# Do the titanium and carbon sublattices of TiC really decouple at the L point?

**Question.** I am working out the phonons of TiC in the rocksalt structure at the zone-boundary point L, $\mathbf q_L=(\pi/a)(1,1,1)$, where $a$ is the edge of the cubic cell. The primitive cell holds one metal and one carbon atom, so there are six modes. I expected each of them to mix the two species. With nearest-neighbour springs, however, the metal–carbon block of my dynamical matrix is zero at L. Is this an accident of the short-ranged model, or does it hold for any harmonic forces? And how are the six modes classified by symmetry?

---

**Answer.** It holds for any harmonic forces that have the symmetry of the crystal. Inversion belongs to the group of $\mathbf q_L$, and the two sublattices have opposite parity under it. The modes are $L_1+L_3$ on carbon and $L_2'+L_3'$ on the metal, with the origin of the symmetry operations at a metal site.

## 1. Premises and conventions

Let $b=a/2$. The metal atoms sit at the points of the face-centred cubic lattice,

$$\mathbf R=b(n_1,n_2,n_3),\qquad n_1+n_2+n_3\ \text{even},$$

and the carbon atoms at $\mathbf R+\boldsymbol\tau$ with $\boldsymbol\tau=b(1,0,0)$. Their masses are $M$ and $m$.

The potential energy is taken to second order in the displacements and is invariant under the space group $Fm\bar3m$. The forces may be central or not, and of short or long range. Let the real $3\times3$ matrix $\Phi^{\kappa\kappa'}(\mathbf R)$ couple atom $\kappa$ of cell $\mathbf 0$ to atom $\kappa'$ of cell $\mathbf R$. Lattice sums are limits over growing balls centred on the first atom, and these limits are assumed to exist.

A wave of wavevector $\mathbf q$ has the displacements

$$\mathbf u_M(\mathbf R)=\mathbf x\,e^{i\mathbf q\cdot\mathbf R},\qquad \mathbf u_C(\mathbf R+\boldsymbol\tau)=\mathbf y\,e^{i\mathbf q\cdot\mathbf R}.$$

Newton's equations become

$$M\omega^2\mathbf x=K^{MM}\mathbf x+K^{MC}\mathbf y,\qquad m\omega^2\mathbf y=K^{CM}\mathbf x+K^{CC}\mathbf y,$$

$$K^{\kappa\kappa'}(\mathbf q)=\sum_{\mathbf R}\Phi^{\kappa\kappa'}(\mathbf R)\,e^{i\mathbf q\cdot\mathbf R}.$$

The dynamical matrix $D$ is $K$ with each block divided by $\sqrt{m_\kappa m_{\kappa'}}$. The second derivatives of the energy do not depend on their order, so $\Phi^{CM}(\mathbf R)=\Phi^{MC}(-\mathbf R)^T$ and hence $K^{CM}=(K^{MC})^\dagger$. It is therefore enough to study $K^{MC}$.

## 2. Two phase factors at L

For a lattice vector,

$$\mathbf q_L\cdot\mathbf R=\frac{\pi}{2}(n_1+n_2+n_3),$$

which is an integer multiple of $\pi$ because the sum is even. Therefore

$$e^{i\mathbf q_L\cdot\mathbf R}=\pm1,\qquad e^{-i\mathbf q_L\cdot\mathbf R}=e^{i\mathbf q_L\cdot\mathbf R}.\tag{1}$$

The waves at $\mathbf q_L$ and $-\mathbf q_L$ are thus the same wave, which is why inversion belongs to the group of $\mathbf q_L$.

The vector $2\boldsymbol\tau=b(2,0,0)$ is also a lattice vector, and its phase is

$$e^{i\mathbf q_L\cdot2\boldsymbol\tau}=e^{i\pi}=-1.\tag{2}$$

The opposite parities follow from this minus sign.

## 3. Parity of each sublattice

Inversion about the metal site at the origin turns a displacement field $\mathbf u(\mathbf r)$ into $\mathbf u'(\mathbf r)=-\mathbf u(-\mathbf r)$.

On the metal sites, (1) gives

$$\mathbf u'_M(\mathbf R)=-\mathbf x\,e^{-i\mathbf q_L\cdot\mathbf R}=-\mathbf u_M(\mathbf R).$$

On the carbon sites, first write $-(\mathbf R+\boldsymbol\tau)=(-\mathbf R-2\boldsymbol\tau)+\boldsymbol\tau$, which identifies the cell of the inverted atom. Then (1) and (2) give

$$\mathbf u'_C(\mathbf R+\boldsymbol\tau)=-\mathbf y\,e^{-i\mathbf q_L\cdot\mathbf R}\,e^{-i\mathbf q_L\cdot2\boldsymbol\tau}=+\mathbf u_C(\mathbf R+\boldsymbol\tau).$$

Every metal pattern is odd and every carbon pattern is even. An energy that is invariant under inversion has no term bilinear in an odd and an even amplitude, so $K^{MC}$ must vanish.

## 4. The same result from the lattice sum

The cancellation can be followed pair by pair. Inversion about the metal atom at the origin carries the carbon atom of cell $\mathbf R$ to that of cell

$$\mathbf R'=-\mathbf R-2\boldsymbol\tau .$$

It also reverses both displacements that $\Phi^{MC}$ multiplies. The two reversals cancel in the energy, so

$$\Phi^{MC}(\mathbf R')=\Phi^{MC}(\mathbf R).$$

The cells $\mathbf R$ and $\mathbf R'$ are different, since $\mathbf R=\mathbf R'$ would require $\mathbf R=-\boldsymbol\tau$, which is not a lattice vector. Their phases are opposite:

$$e^{i\mathbf q_L\cdot\mathbf R'}=e^{-i\mathbf q_L\cdot\mathbf R}\,e^{-i\mathbf q_L\cdot2\boldsymbol\tau}=-e^{i\mathbf q_L\cdot\mathbf R}.$$

The carbon atoms in a ball about the metal atom thus form pairs with equal force constants and opposite phases. The sum over each ball is zero, and so is its limit:

$$\boxed{K^{MC}(\mathbf q_L)=K^{CM}(\mathbf q_L)=0}\tag{3}$$

There is a direct picture of this. Along $[111]$, layers of metal and carbon alternate, and by the phase $\pi(n_1+n_2+n_3)/2$ successive metal layers move oppositely. Each carbon atom lies midway between two such layers. Metal atoms at opposite positions about it have opposite displacements, so inversion about the carbon site leaves the metal pattern unchanged. The force on the carbon atom, however, would change sign under this inversion. It must therefore be zero.

## 5. The three modes of each species

With (3) the equations of motion separate:

$$M\omega^2\mathbf x=K^{MM}\mathbf x,\qquad m\omega^2\mathbf y=K^{CC}\mathbf y .$$

Each $3\times3$ block is real, because its phases are $\pm1$. It is also symmetric, because $\Phi^{\kappa\kappa}(-\mathbf R)=\Phi^{\kappa\kappa}(\mathbf R)^T$ and the phases of $\mathbf R$ and $-\mathbf R$ agree.

Let $S$ be the threefold rotation that permutes the axes $x\to y\to z\to x$. A parallel threefold axis passes through every metal site and every carbon site. Rotating about the first atom gives $\Phi^{\kappa\kappa}(S\mathbf R)=S\,\Phi^{\kappa\kappa}(\mathbf R)\,S^T$. Since $S\mathbf q_L=\mathbf q_L$, relabelling the sum gives

$$S\,K^{\kappa\kappa}S^T=K^{\kappa\kappa}.$$

Invariance under the cyclic permutation makes the three diagonal elements equal. Together with the symmetry of the matrix, it also makes all off-diagonal elements equal:

$$K^{\kappa\kappa}=\begin{pmatrix}A_\kappa&B_\kappa&B_\kappa\\B_\kappa&A_\kappa&B_\kappa\\B_\kappa&B_\kappa&A_\kappa\end{pmatrix}.$$

Acting on $(1,1,1)$, this matrix gives the factor $A_\kappa+2B_\kappa$. Acting on any vector whose components sum to zero, it gives $A_\kappa-B_\kappa$. Each species therefore has one longitudinal mode and a pair of degenerate transverse modes:

$$\boxed{\omega^2_{\kappa,\parallel}=\frac{A_\kappa+2B_\kappa}{m_\kappa},\qquad \omega^2_{\kappa,\perp}=\frac{A_\kappa-B_\kappa}{m_\kappa}}\tag{4}$$

At fixed force constants, a change of the carbon mass leaves the three metal frequencies as they are, and the reverse holds too.

One point about eigenvectors needs care. If a metal frequency happens to coincide with a carbon frequency, any combination of the two modes is also a solution. One can still choose modes in which a single species moves. Without such a coincidence, the eigenvectors have that form necessarily.

## 6. Symmetry labels

The point group of $\mathbf q_L$ is $D_{3d}$. Its operations are taken about the metal site at the origin. The character of a sublattice's modes is the character of a vector times the factor acquired by the scalar phase pattern of that sublattice.

For the metal this factor is 1 throughout, by (1). For carbon, write the pattern as $e^{i\mathbf q_L\cdot\mathbf R}=e^{-i\mathbf q_L\cdot\boldsymbol\tau}e^{i\mathbf q_L\cdot\mathbf r}$ with $\mathbf r=\mathbf R+\boldsymbol\tau$. Rotations $C_3$ and mirrors $\sigma_d$ leave $\mathbf q_L$ fixed and give $+1$. Inversion gives $-1$, by (2). The remaining operations are products of inversion with a mirror or a threefold rotation, so they give $-1$.

| | $E$ | $2C_3$ | $3C_2'$ | $i$ | $2S_6$ | $3\sigma_d$ |
|---|---|---|---|---|---|---|
| vector | 3 | 0 | −1 | −3 | 0 | 1 |
| carbon phase pattern | 1 | 1 | −1 | −1 | −1 | 1 |
| **metal modes** | 3 | 0 | −1 | −3 | 0 | 1 |
| **carbon modes** | 3 | 0 | 1 | 3 | 0 | 1 |
| $L_1$ ($A_{1g}$) | 1 | 1 | 1 | 1 | 1 | 1 |
| $L_3$ ($E_g$) | 2 | −1 | 0 | 2 | −1 | 0 |
| $L_2'$ ($A_{2u}$) | 1 | 1 | −1 | −1 | −1 | 1 |
| $L_3'$ ($E_u$) | 2 | −1 | 0 | −2 | 1 | 0 |

Adding rows gives

$$\text{metal}=L_2'+L_3',\qquad \text{carbon}=L_1+L_3 .$$

The one-dimensional representations are the longitudinal modes and the two-dimensional ones are the transverse pairs. No representation occurs twice, which is the decoupling again in the language of group theory.

The labels depend on the origin. If it is moved to a carbon site, the two sublattices exchange roles, so $L_1\leftrightarrow L_2'$ and $L_3\leftrightarrow L_3'$. The displacements and frequencies do not change.

## 7. Numerical illustration: a spring model for TiC

**The model.** Let nearest metal and carbon neighbours be joined by central springs of stiffness $\alpha$. Let nearest atoms of the same species be joined by central springs $\gamma_M$ (metal) and $\gamma_C$ (carbon). All springs have their natural length at equilibrium.

Consider the line from the zone centre to L, $\mathbf q=(\theta/b)(1,1,1)$ with $0\le\theta\le\pi/2$. A spring along the unit vector $\mathbf n$ contributes its stiffness times $\mathbf n\mathbf n^T$.

- Each atom has two unlike neighbours along every cubic axis. They add $2\alpha$ times the unit matrix to its diagonal block.
- The unlike neighbours also give $K^{MC}=-2\alpha\cos\theta\,e^{-i\theta}$ times the unit matrix. The phase is removed by setting $\mathbf y=e^{i\theta}\bar{\mathbf y}$.
- Like neighbours at $\pm b(1,1,0)$, and the corresponding pairs in the other two planes, contribute with the factor $1-\cos2\theta=2\sin^2\theta$. Those at $\pm b(1,-1,0)$ and their counterparts have zero phase difference and drop out. The sum is $2\gamma_\kappa\sin^2\theta\,(\mathbb 1+J)$, where $J$ is the matrix with all elements 1.

The eigenvalues of $2(\mathbb 1+J)$ are $\lambda=8$ for longitudinal and $\lambda=2$ for transverse motion. For each polarisation,

$$\begin{aligned}(2\alpha+\lambda\gamma_M\sin^2\theta-M\omega^2)\,x-2\alpha\cos\theta\,\bar y&=0,\\ -2\alpha\cos\theta\,x+(2\alpha+\lambda\gamma_C\sin^2\theta-m\omega^2)\,\bar y&=0.\end{aligned}\tag{5}$$

At L, $\cos\theta=0$ and the coupling vanishes, as (3) demands. There

$$M\omega^2=2\alpha+\lambda\gamma_M\quad\text{or}\quad m\omega^2=2\alpha+\lambda\gamma_C.\tag{6}$$

**Stiffnesses from elastic constants.** For small $\theta$ put $\omega^2=w\theta^2$ on the acoustic branch. The determinant of (5) is then, to order $\theta^2$,

$$2\alpha\,\theta^2\left[2\alpha+\lambda(\gamma_M+\gamma_C)-(M+m)w\right],$$

and setting it to zero fixes $w$. With density $\rho=4(M+m)/a^3$ and $\theta=qa/(2\sqrt3)$, the sound velocity $v$ obeys

$$\rho v^2=\frac{2\alpha+\lambda\gamma}{3a},\qquad\gamma=\gamma_M+\gamma_C.$$

In elasticity theory, the Christoffel matrix for a wave along $[111]$ in a cubic crystal has diagonal elements $(C_{11}+2C_{44})/3$ and off-diagonal elements $(C_{12}+C_{44})/3$. Its form is that of section 5, so

$$\rho v_\parallel^2=\frac{C_{11}+2C_{12}+4C_{44}}{3},\qquad \rho v_\perp^2=\frac{C_{11}-C_{12}+C_{44}}{3}.$$

Equating the two pairs of expressions and solving gives

$$\alpha=\frac a2(C_{11}-2C_{12}),\qquad \gamma=\frac a2(C_{12}+C_{44}).$$

**Numbers.** The compiled values for TiC (listed by Jochym 1999, temperature not stated) are $C_{11}=$ 500 GPa, $C_{12}=$ 113 GPa and $C_{44}=$ 175 GPa. The masses are 47.867 amu for titanium and 12.011 amu for carbon. Two parameters of the model are assumed: a cube edge of 0.43 nm, and a share $\gamma_M/\gamma=$ 0.75. They give

- $\alpha=$ 58.9 N/m,
- $\gamma_M=$ 46.4 N/m,
- $\gamma_C=$ 15.5 N/m.

With $\nu=\omega/2\pi$, equation (6) yields the six modes at L:

| Mode | Moving species | Polarisation | $M\omega^2$ or $m\omega^2$ (N/m) | $\nu$ (THz) |
|---|---|---|---|---|
| $L_3'$ (twice) | metal | transverse | 211 | 8.19 |
| $L_2'$ | metal | longitudinal | 489 | 12.5 |
| $L_3$ (twice) | carbon | transverse | 149 | 13.7 |
| $L_1$ | carbon | longitudinal | 242 | 17.5 |

In this model all carbon modes lie above all metal modes, so there is no coincidence of frequencies between the species and each eigenvector belongs to one sublattice.

The point halfway to L, $\theta=\pi/4$, shows what the symmetry removes. There (5) still couples the species. In the lower longitudinal branch, carbon carries the fraction $m|\bar y|^2/(M|x|^2+m|\bar y|^2)$ of the kinetic energy, which is 11.1 percent. At L the same branch is the $L_2'$ mode, and the carbon fraction is zero. The frequencies and the halfway fraction belong to the model with its assumed parameters. The zero at L follows from symmetry alone.

Both curves fall steadily from 20.1 percent at the zone centre to zero at L. They show the carbon share of the kinetic energy in the lower transverse and lower longitudinal branches of (5), with the masses and the stiffnesses $\alpha=$ 58.9 N/m, $\gamma_M=$ 46.4 N/m and $\gamma_C=$ 15.5 N/m held fixed. Between the end points the two polarisations differ, but the share vanishes at L for both.

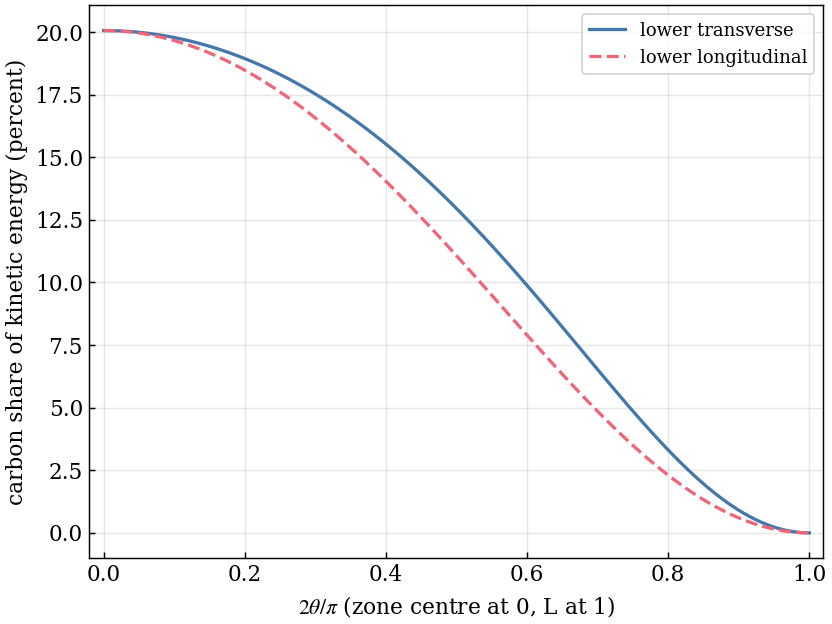

